# Exponentially small change of the adiabatic invariant as above-barrier reflection

## Statement

**Premises.** An oscillator of constant mass $m$, coordinate $q$ and momentum $p$ has the Hamiltonian

$$H(t)=\frac{p^2}{2m}+\frac12\,m\,\omega(t)^2q^2 .$$

The frequency $\omega(t)$ is a prescribed smooth function, real and positive for real $t$. It approaches $\omega_1>0$ as $t\to-\infty$ and $\omega_2>0$ as $t\to+\infty$, in both cases exponentially. The adiabatic invariant is $I=H/\omega$, with initial value $I_i>0$ and final value $I_f$. A dot denotes $d/dt$ and a star complex conjugation. Hamilton's equations give

$$\ddot q+\omega(t)^2q=0 . \tag{1}$$

**A. Change of the invariant.** With $t$ read as a position and $\omega$ as a local wavenumber, (1) is the stationary Schrödinger equation of a particle that passes above a barrier. Its reflection probability $R$ obeys $0\le R<1$. A classical motion that starts as $q\propto\cos(\omega_1t-\varphi)$ ends with

$$\frac{I_f}{I_i}=\frac{1+R+2\sqrt R\,\cos\chi}{1-R}, \tag{2}$$

where $\chi$ is $2\varphi$ plus a constant fixed by the function $\omega(t)$.

**B. Creation of quanta.** A quantum oscillator that starts in its ground state ends in the final ground state with probability $P_0$, and with a mean number of quanta $\bar n$, given by

$$P_0=\sqrt{1-R},\qquad \bar n=\frac{R}{1-R}. \tag{3}$$

**C. Slow change.** Let $\omega(t)=\Omega(t/T)$ with a fixed function $\Omega$ and a time scale $T>0$, and define the phase $\theta(t)=\int_0^t\omega\,dt'$. Assume that the upper half of the complex $t$ plane contains a closed region $\mathcal G$, bounded below by the real axis, with three properties:

1. The function $\omega^2$ is analytic on $\mathcal G$ and has a single zero there. This zero is simple and lies at a point $t_c$ of the upper edge.
2. The phase $\theta$ maps $\mathcal G$ one-to-one onto the strip $0\le\operatorname{Im}\theta\le\operatorname{Im}\theta_c$, where $\theta_c=\theta(t_c)$.
3. At the two ends of $\mathcal G$, $\omega^2$ tends to $\omega_1^2$ and $\omega_2^2$ and its first two derivatives tend to zero, exponentially and uniformly across the region.

Then, as $T\to\infty$,

$$R=\exp\!\left(-4\operatorname{Im}\int_0^{t_c}\omega\,dt\right)[1+o(1)] . \tag{4}$$

The exponent is proportional to $T$. The lower limit may be any real time, because $\omega$ is real on the real axis.

**D. The tanh step.** For $\omega_1\ne\omega_2$ and

$$\omega(t)^2=\frac{\omega_1^2+\omega_2^2}{2}+\frac{\omega_2^2-\omega_1^2}{2}\tanh\frac tT , \tag{5}$$

the reflection probability at every $T>0$ is

$$R=\frac{\sinh^2[\pi T(\omega_2-\omega_1)/2]}{\sinh^2[\pi T(\omega_1+\omega_2)/2]} . \tag{6}$$

For this profile the exponential in (4) equals $\exp[-2\pi T\min(\omega_1,\omega_2)]$.

## Proof

### 1. A bound on wave amplitudes

Consider the equation

$$g''+[1+Q(\xi)]\,g=0 , \tag{7}$$

where primes denote $d/d\xi$ and $Q$ may be complex. Define two amplitudes $A(\xi)$ and $B(\xi)$ by

$$g=Ae^{i\xi}+Be^{-i\xi},\qquad g'=iAe^{i\xi}-iBe^{-i\xi}.$$

Differentiating the first relation and comparing with the second gives $A'e^{i\xi}+B'e^{-i\xi}=0$. Differentiating the second and using (7) gives $iA'e^{i\xi}-iB'e^{-i\xi}=-Qg$. Hence

$$A'=\frac i2\,Qg\,e^{-i\xi},\qquad B'=-\frac i2\,Qg\,e^{i\xi}. \tag{8}$$

For real $\xi$ the exponentials have unit modulus, so $|A'|+|B'|\le|Q|\,(|A|+|B|)$. By Grönwall's inequality, the changes over a real interval obey

$$|\Delta A|+|\Delta B|\le(e^{\varepsilon}-1)\,(|A|+|B|)_{\rm start},\qquad \varepsilon=\int|Q|\,d\xi . \tag{9}$$

Equation (1) takes the form (7) with $\xi=\omega_jt$ and $Q=\omega^2/\omega_j^2-1$, for $j=1$ or $2$. This $Q$ decays exponentially at the corresponding end of the time axis, so $\varepsilon$ tends to zero on the tail. The amplitudes of each solution therefore have limits at both ends. By (9), the linear map from the amplitudes far out on a tail to their limits is close to the identity and thus invertible. The limits at one end consequently fix the solution.

### 2. The reflection probability

Let $f(t)$ be the solution of (1) with the initial behaviour

$$f\to\frac{e^{-i\omega_1t}}{\sqrt{2\omega_1}}\qquad(t\to-\infty).$$

Its final behaviour defines two complex constants $\alpha$ and $\beta$:

$$f\to\frac{\alpha\,e^{-i\omega_2t}+\beta\,e^{i\omega_2t}}{\sqrt{2\omega_2}}\qquad(t\to+\infty). \tag{10}$$

Since $\omega^2$ is real, $f^*$ also solves (1). The Wronskian $W=f\dot f^*-f^*\dot f$ is constant, because $\dot W=f\ddot f^*-f^*\ddot f=0$. The initial form gives $W=i$. In the final form the oscillating terms cancel and leave $W=i(|\alpha|^2-|\beta|^2)$. Therefore

$$|\alpha|^2-|\beta|^2=1 . \tag{11}$$

A particle of mass $M$ and energy $E$ in a potential $V(x)$ obeys $d^2\psi/dx^2+k^2\psi=0$ with $k^2=2M(E-V)/\hbar^2$. This is (1) under the replacements $x\to t$ and $k\to\omega$, and the condition $\omega^2>0$ becomes $E>V$. A wave $e^{\pm ikx}/\sqrt{2k}$ carries a probability current in the direction $\pm x$ whose magnitude does not depend on $k$.

The solution $f$ thus describes a wave of amplitude $\alpha$ incident from the right, a reflected wave of amplitude $\beta$, and a transmitted wave of amplitude $1$. The ratio of reflected to incident current is $R=|\beta/\alpha|^2$. Combining this with (11) gives $0\le R<1$ and

$$|\alpha|^2=\frac1{1-R},\qquad|\beta|^2=\frac R{1-R}. \tag{12}$$

### 3. The classical invariant

The solutions $f$ and $f^*$ are independent because $W\neq0$. Each real solution of (1) can therefore be written with one complex constant $c=|c|e^{i\varphi}$ as

$$q=\frac{cf+c^*f^*}{\sqrt m}. \tag{13}$$

At early times this is $q=|c|\sqrt{2/(m\omega_1)}\,\cos(\omega_1t-\varphi)$. The energy is $\tfrac12m\omega_1^2$ times the squared amplitude, that is $\omega_1|c|^2$, so $I_i=|c|^2$.

At late times insert (10) into (13) and collect the terms in $e^{-i\omega_2t}$. The motion has the same form as before, with $\omega_2$ in place of $\omega_1$ and with the constant

$$c_f=\alpha c+\beta^*c^* . \tag{14}$$

Hence $I_f=|c_f|^2$, and

$$\frac{I_f}{I_i}=|\alpha|^2+|\beta|^2+2|\alpha\beta|\cos\chi,\qquad\chi=2\varphi+\arg(\alpha\beta).$$

Substitution of (12) gives (2) and proves A.

The extreme values occur at $\cos\chi=\pm1$. They are reciprocals of each other, and the average over a uniformly distributed initial phase removes the cosine:

$$\frac{1-\sqrt R}{1+\sqrt R}\le\frac{I_f}{I_i}\le\frac{1+\sqrt R}{1-\sqrt R},\qquad\left\langle\frac{I_f}{I_i}\right\rangle_\varphi=\frac{1+R}{1-R}. \tag{15}$$

For $R>0$ a single motion can gain or lose action according to its phase, while the phase average increases.

### 4. The quantum oscillator

The Heisenberg equations of a quadratic Hamiltonian have the classical linear form. The position operator is therefore

$$\hat q=\sqrt{\hbar/m}\,\bigl(af+a^\dagger f^*\bigr),$$

with a constant operator $a$, and the momentum is $\hat p=m\,d\hat q/dt$. Their commutator is $[\hat q,\hat p]=\hbar W[a,a^\dagger]$. With $W=i$, the canonical value $i\hbar$ requires $[a,a^\dagger]=1$. At early times $H=\hbar\omega_1(a^\dagger a+\tfrac12)$.

Collecting terms as in (14) gives $H=\hbar\omega_2(b^\dagger b+\tfrac12)$ at late times, where

$$b=\alpha a+\beta^*a^\dagger,\qquad a=\alpha^*b-\beta^*b^\dagger . \tag{16}$$

The second relation and $[b,b^\dagger]=1$ both follow from (11).

In an initial number state with $n_i$ quanta, the expectation values of $a^2$ and $a^{\dagger2}$ vanish. The final mean number is then $\langle b^\dagger b\rangle=|\alpha|^2n_i+|\beta|^2(n_i+1)$. By (12),

$$\langle b^\dagger b\rangle+\frac12=\Bigl(n_i+\frac12\Bigr)\frac{1+R}{1-R}.$$

The mean of $H/\omega$ thus grows by the classical phase-averaged factor in (15). Setting $n_i=0$ gives $\bar n=R/(1-R)$.

To find the probabilities, expand the initial ground state in the eigenstates $|n\rangle$ of $b^\dagger b$, with coefficients $u_n$. This state is annihilated by $a$. Using (16) with $b|n\rangle=\sqrt n\,|n-1\rangle$ and $b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$ gives

$$\alpha^*\sqrt{n+1}\;u_{n+1}=\beta^*\sqrt n\;u_{n-1}.$$

The case $n=0$ gives $u_1=0$, so all odd coefficients vanish and quanta appear in pairs. The probabilities $P_n=|u_n|^2$ of the even states obey $P_{2l}=R\,\frac{2l-1}{2l}\,P_{2l-2}$ for $l\ge1$. Iteration yields

$$P_{2l}=P_0\binom{2l}{l}\Bigl(\frac R4\Bigr)^l .$$

The binomial series $\sum_{l\ge0}\binom{2l}{l}(R/4)^l=(1-R)^{-1/2}$ converges because $R<1$. The condition that the probabilities sum to one then fixes $P_0=\sqrt{1-R}$, which proves B.

### 5. The exponential law

**Change of variable.** Write a solution of (1) as $g(\theta)/\sqrt{2\omega}$. Since $\dot\theta=\omega$, the terms containing $dg/d\theta$ cancel in the second time derivative. With $\xi=\theta-\theta_c$, the function $g$ obeys (7), where

$$Q=\omega^{-3/2}\,\frac{d^2}{dt^2}\,\omega^{-1/2}. \tag{17}$$

Because $\omega$ depends on $t/T$, this $Q$ equals $T^{-2}$ times a fixed function of $\theta/T$. By property 3 it decays exponentially at both ends of the strip.

Take the solution that equals $f^*$ on the real axis and continue it analytically into $\mathcal G$. On the real axis, $\theta-\omega_jt$ tends to a real constant at each end. After multiplication by a constant phase factor, the solution therefore behaves as

$$g\to e^{i\theta}\ \ \text{(left end)},\qquad g\to\tilde\alpha\,e^{i\theta}+\tilde\beta\,e^{-i\theta}\ \ \text{(right end)}, \tag{18}$$

with $|\tilde\alpha|=|\alpha|$ and $|\tilde\beta|=|\beta|$. The same constants hold across the whole width of the strip. Indeed, at fixed $T$ a vertical segment has finite length and bounded exponentials, so the change of the amplitudes given by (8) vanishes as the segment moves to either end.

The constants can thus be computed along the upper edge, where $\xi$ is real and the bound (9) applies.

**Neighbourhood of the zero.** Near $t_c$, to leading order in $t-t_c$ and with a constant $\kappa\ne0$,

$$\omega=\kappa\,(t-t_c)^{1/2},\qquad\xi=\tfrac23\,\kappa\,(t-t_c)^{3/2}.$$

Insertion into (17) gives

$$Q=\frac{5}{16\,\kappa^2(t-t_c)^3}=\frac{5}{36\,\xi^2}. \tag{19}$$

The Taylor series of $\omega^2$ adds relative corrections of order $(t-t_c)/T$. At fixed $\xi$ these are of order $T^{-2/3}$ and vanish as $T\to\infty$.

Choose a large fixed number $\Lambda$ and a path in three parts. The first follows the upper edge from the left end to $\xi=-\Lambda$. The second is the semicircle $|\xi|=\Lambda$ below the zero, on which $\arg\xi$ rises from $-\pi$ to $0$; it lies inside the strip once $T$ is large enough. The third follows the edge from $\xi=\Lambda$ to the right end.

On the straight parts, (19) and the scaling of $Q$ give $\varepsilon=O(1/\Lambda)+O(1/T)$. By (9), the amplitudes are constant there up to relative errors of that order.

**Passage around the zero.** On the semicircle the equation tends, as $T\to\infty$, to

$$g''+\Bigl(1+\frac5{36\,\xi^2}\Bigr)g=0 .$$

For $g=\sqrt\xi\,Z(\xi)$ this is Bessel's equation, and the square of its order is $\frac14-\frac5{36}=\frac19$. In terms of Hankel functions, two solutions are

$$h_\pm(\xi)=\sqrt{\frac{\pi\xi}{2}}\;e^{\pm5\pi i/12}\,H^{(1,2)}_{1/3}(\xi),$$

where the upper sign belongs to $H^{(1)}$. They are normalised so that $h_\pm=e^{\pm i\xi}[1+O(1/\xi)]$ for large positive $\xi$. The continuation formulas for Hankel functions of order $\mu$ are

$$H^{(1)}_\mu(e^{i\pi}\xi)=-e^{-i\pi\mu}H^{(2)}_\mu(\xi),$$

$$H^{(2)}_\mu(e^{i\pi}\xi)=e^{i\pi\mu}H^{(1)}_\mu(\xi)+2\cos(\pi\mu)\,H^{(2)}_\mu(\xi).$$

For $\mu=\frac13$ one has $2\cos\pi\mu=1$, and the square root in $h_\pm$ supplies a factor $i$. Therefore

$$h_+(e^{i\pi}\xi)=h_-(\xi),\qquad h_-(e^{i\pi}\xi)=h_+(\xi)+i\,h_-(\xi). \tag{20}$$

On the left part of the path $e^{i\pi}\xi$ is positive. The wave $e^{i\theta}=e^{i\theta_c}e^{i\xi}$ arriving there matches $e^{i\theta_c}h_-(e^{i\pi}\xi)$. By (20) it emerges on the right as

$$g\to e^{i\theta_c}\bigl(e^{i\xi}+i\,e^{-i\xi}\bigr)=e^{i\theta}+i\,e^{2i\theta_c}\,e^{-i\theta}. \tag{21}$$

The coefficients in (20) do not depend on $\Lambda$, so the matching errors remain $O(1/\Lambda)$ after the passage. The two waves in (21) have equal modulus on the upper edge, so these errors are small relative to each wave separately.

Let $T\to\infty$ first and $\Lambda\to\infty$ afterwards. Comparison of (21) with (18) gives $\tilde\alpha\to1$ and $\tilde\beta e^{-2i\theta_c}\to i$. Hence $R=|\tilde\beta/\tilde\alpha|^2=e^{-4\operatorname{Im}\theta_c}[1+o(1)]$, which proves C.

For small $R$, (2) reads $I_f/I_i-1=2\sqrt R\cos\chi+O(R)$. The largest change of the invariant on a single motion therefore falls as $2e^{-2\operatorname{Im}\theta_c}$. The phase-averaged change $2R/(1-R)$ falls as $2e^{-4\operatorname{Im}\theta_c}$, with twice the exponent.

### 6. Solution for the tanh step

Introduce

$$z=\tfrac12\Bigl(1+\tanh\frac tT\Bigr),\qquad\nu_j=\tfrac12\omega_jT,\qquad\delta=\nu_2-\nu_1,\qquad\sigma=\nu_1+\nu_2 .$$

Then $\omega^2=\omega_1^2(1-z)+\omega_2^2z$ and $d/dt=(2/T)D$, with $D=z(1-z)\,d/dz$. Equation (1) becomes

$$D^2f+\bigl[\nu_1^2(1-z)+\nu_2^2z\bigr]f=0 .$$

Substitute

$$f=\frac{z^{-i\nu_1}(1-z)^{i\nu_2}}{\sqrt{2\omega_1}}\,F(z).$$

Moving $D$ through the prefactor replaces it by $D+\lambda$, where $\lambda=-i\nu_1(1-z)-i\nu_2z$. Direct calculation gives

$$D\lambda=-i\delta\,z(1-z),\qquad\lambda^2=-\nu_1^2(1-z)-\nu_2^2z+\delta^2z(1-z).$$

The first two terms of $\lambda^2$ cancel the bracket in the differential equation. Division by $z(1-z)$ leaves the hypergeometric equation

$$z(1-z)\frac{d^2F}{dz^2}+\bigl[1-2i\nu_1-2(1+i\delta)z\bigr]\frac{dF}{dz}-i\delta(1+i\delta)F=0 .$$

As $t\to-\infty$, $z$ behaves as $e^{2t/T}$, so $z^{-i\nu_1}$ behaves as $e^{-i\omega_1t}$. The initial condition on $f$ therefore selects the solution with $F(0)=1$:

$$F={}_2F_1(i\delta,\,1+i\delta;\,1-2i\nu_1;\,z).$$

The third parameter minus the sum of the first two is $-2i\nu_2$, which is not an integer. Gauss's connection formula then gives, for $z\to1$,

$$F\to\frac{\Gamma(1-2i\nu_1)\,\Gamma(-2i\nu_2)}{\Gamma(1-i\sigma)\,\Gamma(-i\sigma)}+(1-z)^{-2i\nu_2}\,\frac{\Gamma(1-2i\nu_1)\,\Gamma(2i\nu_2)}{\Gamma(1+i\delta)\,\Gamma(i\delta)} .$$

As $t\to+\infty$, $1-z$ behaves as $e^{-2t/T}$, so $(1-z)^{\pm i\nu_2}$ behaves as $e^{\mp i\omega_2t}$. Comparison with (10) shows that $\alpha$ and $\beta$ are the first and second gamma-function quotients, each multiplied by $\sqrt{\omega_2/\omega_1}$.

For real $y\neq0$, $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$ and $|\Gamma(iy)|^2=\pi/(y\sinh\pi y)$. These identities give

$$|\alpha|^2=\frac{\sinh^2\pi\sigma}{\sinh2\pi\nu_1\,\sinh2\pi\nu_2},\qquad|\beta|^2=\frac{\sinh^2\pi\delta}{\sinh2\pi\nu_1\,\sinh2\pi\nu_2}.$$

Their ratio is (6). In the limit $T\to0$ it tends to the sudden-step value

$$R_0=\Bigl(\frac{\omega_2-\omega_1}{\omega_2+\omega_1}\Bigr)^2 . \tag{22}$$

### 7. The exponent of the tanh step

Take $\omega_1<\omega_2$. The opposite case follows from the reflection $t\to-t^*$, which exchanges the two frequencies and leaves (6) and $\operatorname{Im}\theta_c$ unchanged. With $v=e^{2t/T}$,

$$\omega^2=\frac{\omega_1^2+\omega_2^2v}{1+v}.$$

Zeros and poles require negative $v$, so there are none for $0\le\operatorname{Im}t<\pi T/2$. On the line $\operatorname{Im}t=\pi T/2$ there is a pole at $t=i\pi T/2$ and, to its left, a simple zero at

$$t_c=T\ln\frac{\omega_1}{\omega_2}+\frac{i\pi T}{2}.$$

By Cauchy's theorem, the path from $0$ to $t_c$ may run along the real axis to the far left, rise by $i\pi T/2$, and return along $\operatorname{Im}t=\pi T/2$. The first leg contributes a real number. So does the third, since there $-\omega_1^2/\omega_2^2<v<0$ and $\omega^2$ is positive. On the vertical leg $\omega\to\omega_1$. Hence

$$\operatorname{Im}\theta_c=\tfrac12\pi\omega_1T,\qquad e^{-4\operatorname{Im}\theta_c}=e^{-2\pi\omega_1T},$$

which completes the proof of D.

Writing the hyperbolic sines in (6) as exponentials gives

$$R=e^{-2\pi\omega_1T}\left[\frac{1-e^{-\pi T(\omega_2-\omega_1)}}{1-e^{-\pi T(\omega_1+\omega_2)}}\right]^2 .$$

The bracket is less than one and greater than its own numerator. Since $(1-x)^2\ge1-2x$, it follows that

$$0<1-R\,e^{2\pi\omega_1T}<2\,e^{-\pi T(\omega_2-\omega_1)} . \tag{23}$$

For the step this confirms (4), including its unit prefactor. It also shows that the exponential is an upper bound on $R$, and that the two agree in ratio when $\pi T(\omega_2-\omega_1)\gg1$.

## Illustration: a SQUID-tuned niobium resonator

Model the resonator as a lossless lumped circuit in which a capacitance $C$, an inductance $L$ and a SQUID are connected in parallel. The SQUID has two identical Josephson junctions of critical current $I_J$ and no loop inductance, and the junction capacitances are included in $C$. The assumed parameters are $C=$ 2 pF, $L=$ 2 nH and $I_J=$ 250 nA. The numbers below are results of this model.

Let $\Phi$ be the node flux, the time integral of the voltage across $C$. Let $\Phi_x$ be the flux applied symmetrically to the SQUID loop, and let $\Phi_0=h/2e$ be the flux quantum. The junction phases are $2\pi\Phi/\Phi_0\pm\pi\Phi_x/\Phi_0$. Each junction has the energy $-\Phi_0I_J/2\pi$ times the cosine of its phase, so together they contribute

$$U=-\frac{\Phi_0I_J}{\pi}\cos\frac{\pi\Phi_x}{\Phi_0}\,\cos\frac{2\pi\Phi}{\Phi_0}.$$

The model keeps $U$ to second order in $\Phi$. Adding the energies of $C$ and $L$ gives the Hamiltonian of the premises, with $q=\Phi$, with $m=C$, with the capacitor charge as momentum, and with

$$\omega^2=\frac1C\left[\frac1L+\frac{4\pi I_J}{\Phi_0}\cos\frac{\pi\Phi_x}{\Phi_0}\right].$$

The applied flux is lowered from 0.45 $\Phi_0$ to zero. The ramp is shaped so that $\cos(\pi\Phi_x/\Phi_0)$ is a linear function of $\tanh(t/T)$, which produces the profile (5). The frequency rises from $\omega_1/2\pi=$ 3.06 GHz to $\omega_2/2\pi=$ 5.06 GHz.

A sudden step would give $R_0=$ 0.0608 by (22). The exponential law takes the form $e^{-T/\tau}$, with $\tau=1/(2\pi\omega_1)=$ 8.29 ps.

How slow must the ramp be for the exponential law to hold? The plot compares it with the exact $R$ from (6) as a function of $T$, at fixed $\omega_1/2\pi=$ 3.06 GHz and $\omega_2/2\pi=$ 5.06 GHz. The exact curve starts at the sudden-step value $R_0$, stays below the exponential, and merges with it once $T$ is a few times $1/[\pi(\omega_2-\omega_1)]=$ 25.3 ps.

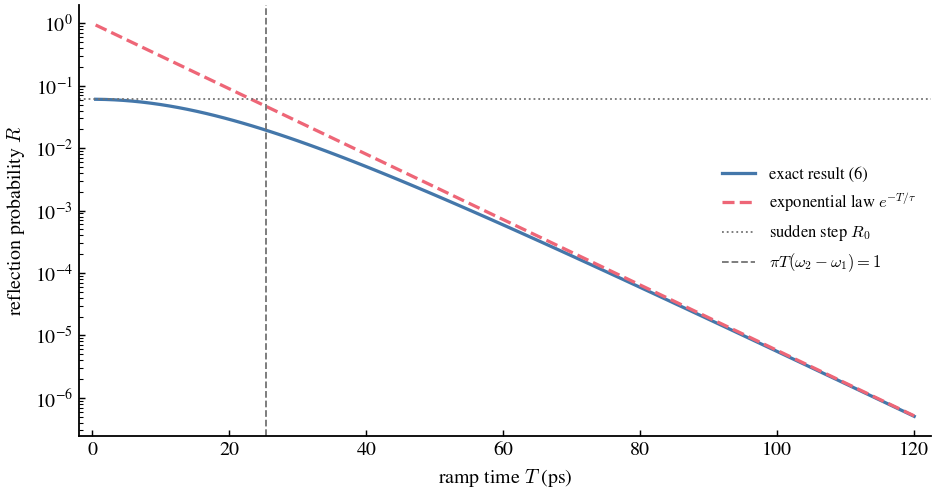

The table lists $R$ from (6), the exponential law, and the quantities $\bar n$ and $1-P_0$ from (3) for a circuit that starts in its ground state. The last column is the largest classical fractional gain, which by (15) is $G=2\sqrt R/(1-\sqrt R)$.

| $T$ (ps) | $R$ | $e^{-2\pi\omega_1T}$ | $\bar n$ | $1-P_0$ | $G$ |
|---|---|---|---|---|---|
| 10 | 0.0500 | 0.299 | 0.0526 | 0.0253 | 0.576 |
| 30 | 0.0131 | 0.0268 | 0.0133 | 0.00658 | 0.259 |
| 100 | 5.53 × 10⁻⁶ | 5.75 × 10⁻⁶ | 5.53 × 10⁻⁶ | 2.76 × 10⁻⁶ | 0.00471 |
| 200 | 3.30 × 10⁻¹¹ | 3.30 × 10⁻¹¹ | 3.30 × 10⁻¹¹ | 1.65 × 10⁻¹¹ | 1.15 × 10⁻⁵ |

At $T=$ 100 ps, $R$ lies 3.82 per cent below the exponential law, within the bound of 3.86 per cent set by (23). On the same ramp a classical oscillation with the most favourable phase gains the fraction 0.00471 of its action, whereas the phase-averaged gain is 1.11 × 10⁻⁵.

Finally, (23) gives a ramp time that keeps the mean number of quanta below a chosen value $n_*$. By (3), $\bar n<n_*$ is equivalent to $R<n_*/(1+n_*)$. Since $R<e^{-T/\tau}$, it is sufficient that

$$T\ge\tau\ln\Bigl(1+\frac1{n_*}\Bigr).$$

For $n_*=$ 10⁻⁶ the right-hand side is 114.5 ps, so a ramp with $T=$ 115 ps is sufficient. At that ramp time, (6) and (3) give $\bar n=$ 9.21 × 10⁻⁷.